# How a flip-flopping pair dephases a boron vacancy: limits and scaling of the Hahn echo

## 1. The model and its pair term

Take a spin-1 centre standing for the boron vacancy in hBN, with the levels $m=0$ and $m=-1$ as its qubit. Each bath nucleus is modelled as a spin 1/2, and all bath nuclei have the same Larmor frequency $\omega_n$. The premises are:

- pure dephasing, so that the bath never changes $m$;
- a fully mixed initial bath;
- instantaneous pulses, in the sequence $\tau$–$\pi$–$\tau$, with total free evolution $2\tau$.

For two nuclei, the Hamiltonian conditioned on $m$ is

$$\frac{H_m}{\hbar}=\omega_n(I_{1z}+I_{2z})+m(A_1I_{1z}+A_2I_{2z})+\frac b2(I_1^+I_2^-+I_1^-I_2^+)+c\,I_{1z}I_{2z}.$$

All couplings are angular frequencies. Put $\Delta=A_1-A_2$.

**Predict:** which of the four pair states can reduce the echo?

The states $\uparrow\uparrow$ and $\downarrow\downarrow$ acquire phases that the echo cancels. In the space of $\uparrow\downarrow$ and $\downarrow\uparrow$, apart from a constant,

$$\frac{H_m}{\hbar}=\frac12\left(b\,\sigma_x+m\Delta\,\sigma_z\right)=\frac{\omega_m}{2}\,\mathbf n_m\cdot\boldsymbol\sigma .$$

This is a pseudospin in a field that depends on the qubit state, with $\omega_0=|b|$ and $\omega_{-1}=\Omega=\sqrt{b^2+\Delta^2}$. With $U_m=e^{-iH_m\tau/\hbar}$, the two qubit branches overlap as

$$L_{\rm anti}=\tfrac12{\rm Tr}\,(U_{-1}^\dagger U_0^\dagger U_{-1}U_0)
=1-2|\mathbf n_0\times\mathbf n_{-1}|^2\sin^2\frac{\omega_0\tau}2\sin^2\frac{\omega_{-1}\tau}2 .$$

The antiparallel states carry half the weight of the mixed pair, so $L_{12}=(1+L_{\rm anti})/2$. Since $|\mathbf n_0\times\mathbf n_{-1}|^2=\Delta^2/\Omega^2$,

$$\boxed{1-L_{12}=\frac{\Delta^2}{\Omega^2}\sin^2\frac{b\tau}{2}\sin^2\frac{\Omega\tau}{2}}$$

The factor 2 belongs to the antiparallel space; the mixed pair has the factor 1.

### From one pair to the bath

The cluster-correlation expansion writes

$$L=\prod_C\tilde L_C,\qquad \tilde L_C=\frac{L_C}{\prod_{C'\subsetneq C}\tilde L_{C'}},$$

provided no denominator vanishes. The divisors are the irreducible factors of the proper subclusters. A single nucleus has commuting $H_0$ and $H_{-1}$, hence $\tilde L_i=1$ and $\tilde L_{ij}=L_{ij}$. Truncation at pairs gives $L\simeq\prod_{i<j}L_{ij}$.

## 2. Dimensional analysis

The pair term contains two frequencies and one time.

**Predict:** how many dimensionless groups remain?

Two remain, for instance $|b|\tau$ and $|\Delta|\tau$. Their ratio $r=|b/\Delta|$ sorts the pairs into two families. The result is even in $b$ and in $\Delta$, so both symbols denote magnitudes from here on. If either one vanishes, $L_{12}=1$: dephasing needs a flip-flop and a hyperfine difference that senses it.

## 3. Short times: the fourth power

**Predict:** each sine squared starts as $\tau^2$. What is the first power of the decay?

Expand with $\sin^2x=x^2(1-x^2/3+\dots)$:

$$1-L_{12}=\frac{b^2\Delta^2\tau^4}{16}\left[1-\frac{(2b^2+\Delta^2)\tau^2}{12}+\dots\right].$$

This expansion requires $\Omega\tau\ll1$.

The leading coefficient extends to a bath of any finite size. The product $V=U_{-1}^\dagger U_0^\dagger U_{-1}U_0$ has a logarithm built from commutators, which is traceless and starts with $-\tau^2[H_{-1},H_0]/\hbar^2$. With $C=[H_0,H_{-1}]/\hbar^2$ and $\langle\cdot\rangle$ the average over the mixed bath,

$$1-L=\frac{\tau^4}{2}\langle C^\dagger C\rangle+\dots=\frac{\tau^4}{16}\sum_{i<j}b_{ij}^2\Delta_{ij}^2+\dots$$

The terms $I_{iz}I_{jz}$ commute with the hyperfine terms and drop out of $C$. Cross terms between different pairs have zero trace. Irreducible factors of three or more spins therefore start beyond fourth order.

## 4. Small and large $b/\Delta$

### Strong gradient, $b\ll\Delta$

Here

$$\frac{\Delta^2}{\Omega^2}=1-\frac{b^2}{\Delta^2}+\dots,\qquad \Omega=\Delta+\frac{b^2}{2\Delta}+\dots$$

The fast sine saturates long before the slow one. There are three stages, the later two averaged over the fast phase and then over both phases taken as independent:

| Range | Mean of $1-L_{12}$ |
|---|---|
| $\tau\ll1/\Delta$ | $b^2\Delta^2\tau^4/16$ |
| $1/\Delta\ll\tau\ll1/b$ | $b^2\tau^2/8$ |
| $\tau\gg1/b$ | $\frac14(1-b^2/\Delta^2)$ |

**Predict:** where do neighbouring leading laws meet?

Equating them gives $\Delta\tau=\sqrt2$ for the first crossover and $b\tau=\sqrt2$ for the second. In the middle stage the gradient has dropped out of the leading mean, whose growth is set by $b$ alone.

### Weak gradient, $b\gg\Delta$

The amplitude is now small, and the two frequencies nearly coincide:

$$\frac{\Delta^2}{\Omega^2}=\frac{\Delta^2}{b^2}\left(1-\frac{\Delta^2}{b^2}+\dots\right),\qquad
\Omega-b=\frac{\Delta^2}{2b}\left(1-\frac{\Delta^2}{4b^2}+\dots\right).$$

**Predict:** is the mean of the two sine factors still $1/4$?

They stay correlated. Averaging over the fast phase at fixed phase difference gives

$$\overline{1-L_{12}}=\frac{\Delta^2}{\Omega^2}\left[\frac14+\frac18\cos\big((\Omega-b)\tau\big)\right].$$

The first plateau is $3\Delta^2/(8b^2)$. It meets the $\tau^4$ law at $b\tau=6^{1/4}$. The cosine first vanishes near $\tau=\pi b/\Delta^2$, which marks the onset of the slow beat.

### One formula for slow flip-flops

Set $\beta=b\tau$ and $\theta=\Delta\tau$. For $\beta\ll1$,

$$1-L_{12}=\frac{\beta^2}{4}\left\{\sin^2\frac\theta2+\beta^2\left[\frac{\sin\theta}{4\theta}-\left(\frac1{12}+\frac1{\theta^2}\right)\sin^2\frac\theta2\right]+\dots\right\}.$$

As $\theta\to0$ the square bracket tends to $-\theta^2/24$, which reproduces the correction $-b^2\tau^2/6$ of Section 3. The leading term $\frac14b^2\tau^2\sin^2(\Delta\tau/2)$ thus covers both strong and weak gradients while $b\tau\ll1$.

## 5. Numbers for the model vacancy

All material parameters here are assumed: nuclear $g$ factor $g_n=$ 2, electron $g$ factor $g_e=$ 2, and pair spacing $R=$ 0.25 nm. With the magnetic field perpendicular to the pair axis, the secular dipolar interaction gives

$$b=\frac{\mu_0(g_n\mu_N)^2}{8\pi\hbar R^3},$$

or 3100 s⁻¹. The model assigns this value to every pair.

For the hyperfine coupling take the dipolar size $A(d)=K/d^3$, with $K=\mu_0g_e\mu_Bg_n\mu_N/(4\pi\hbar)$ and angular factors set to one. Its slope over a spacing $R$ gives the model gradient

$$\Delta(d)=\frac{G}{d^4},\qquad G=3KR .$$

**Predict:** does a distant pair have small or large $b/\Delta$?

Its gradient fades while $b$ stays fixed, so $b/\Delta$ grows as $d^4$:

| $d$ (nm) | $\Delta$ (s⁻¹) | $b/\Delta$ | End of the $\tau^4$ law (µs) |
|---|---|---|---|
| 1 | 1.33 × 10⁵ | 0.0232 | 10.6 |
| 4 | 521 | 5.95 | 505 |

The families meet at $\Delta=b$, or $d=(G/b)^{1/4}=$ 2.56 nm. For the near pair, the second crossover $b\tau=\sqrt2$ lies at $\tau=$ 457 µs. For the far pair, the beat sets in near 3.59 × 10⁴ µs.

## 6. A spread of distances changes the exponent

Let pairs fill space with an assumed density $\rho=$ 100 nm⁻³.

**Predict:** a strong-gradient pair begins as $\tau^4$ and continues as $\tau^2$ on average. Which power does the whole bath follow?

For $b\tau\ll1$, each $1-L_{ij}$ is small and $-\ln L\simeq\sum(1-L_{ij})$. At time $\tau$, pairs inside a radius proportional to $\tau^{1/4}$ have passed their first crossover. Their number grows as $\tau^{3/4}$ and each contributes as $\tau^2$, which suggests $\tau^{11/4}$. The integral confirms this and supplies the prefactor:

$$-\ln L=\int_0^\infty4\pi\rho d^2\,\frac{b^2\tau^2}{4}\sin^2\frac{G\tau}{2d^4}\,{\rm d}d
=\frac{\pi}{4}\rho J b^2\left(\frac G2\right)^{3/4}\tau^{11/4}.$$

The substitution $y=G\tau/(2d^4)$ leaves

$$J=\int_0^\infty y^{-7/4}\sin^2y\,{\rm d}y=\frac{2^{7/4}}3\,\Gamma\!\left(\tfrac14\right)\cos\frac{3\pi}8 .$$

Hence $L=\exp[-(\tau/T)^{11/4}]$ with

$$\boxed{T=\left[\frac\pi4\rho Jb^2\left(\frac G2\right)^{3/4}\right]^{-4/11}}$$

The model gives $T=$ 24.4 µs, or a total echo time $2T=$ 48.7 µs. At this time $bT=$ 0.0754, below one tenth, as the derivation requires. The radius at which $\Delta T=\sqrt2$ is 1.23 nm.

### Where did the fourth power go?

Near the centre the continuum must stop. Assume an inner radius $d_0=$ 0.5 nm, with no pairs inside it. At sufficiently short times the sum becomes

$$-\ln L=\frac{\tau^4}{16}\int_{d_0}^\infty4\pi\rho d^2\frac{b^2G^2}{d^8}\,{\rm d}d
=\frac{\pi\rho b^2G^2}{20\,d_0^5}\tau^4 .$$

**Predict:** will a denser bath move the crossover from $\tau^4$ to $\tau^{11/4}$?

Equate the two laws. Both carry $\rho b^2$, so it cancels:

$$\tau_\times=\left(5J\,2^{-3/4}\right)^{4/5}\frac{d_0^4}{G}.$$

This is 1.60 µs, where both extrapolated laws give $-\ln L=$ 5.6 × 10⁻⁴. The fourth-power stage ends before one thousandth of the decay exponent has built up. Extending it to $-\ln L=1$ would give 10.4 µs, less than half of $T$.

The decay exponent leaves the $\tau^4$ line around $\tau_\times$ and approaches the $\tau^{11/4}$ line long before it reaches 1. The figure compares these two laws with the slow-flip-flop integral for $-\ln L$ taken from $d_0$ outward, at fixed $d_0=$ 0.5 nm, $\rho=$ 100 nm⁻³ and $R=$ 0.25 nm.

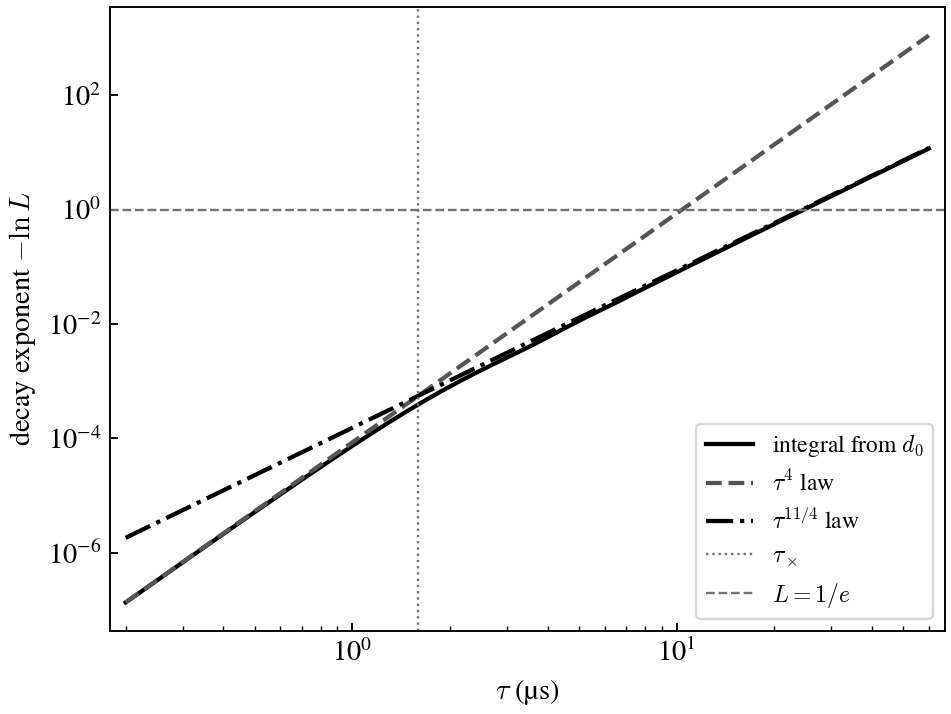

The inner radius also removes a little of the later decay. Inside $d_0$ the sine squared oscillates rapidly at $\tau=T$ and averages to $1/2$, so the loss is approximately $\frac{4\pi}3\rho d_0^3\,b^2T^2/8=$ 0.037. Integrating the full pair logarithm from $d_0$ outward gives $-\ln L(T)=$ 0.962, consistent with that loss from unity.

## 7. Scaling rules to carry away

Within the $\tau^{11/4}$ regime,

$$T\propto\rho^{-4/11}\,b^{-8/11}\,G^{-3/11}.$$

**Predict:** all lengths are stretched by a factor $s$. How does $T$ change?

The changes are $\rho\propto s^{-3}$, $b\propto s^{-3}$ and $G\propto R\propto s$. The exponents add to $(12+24-3)/11=3$, so $T\propto s^3$. Dimensional analysis agrees: every coupling in this dipolar model scales as $s^{-3}$, and $L$ depends on products of couplings and time.

**Predict:** now keep the lattice fixed and occupy each site independently with an active nucleus at probability $p$. Does $T$ scale as $1/p$?

The mean pair density scales as $p^2$, while $b$ and $G$ of a surviving pair stay fixed. For the decay set by this mean density, $T\propto p^{-8/11}$. If the $\tau^4$ stage set the decay time instead, the same $p^2$ would give $p^{-1/2}$. Stretching a bath and diluting it are different operations, and the pair term keeps them apart.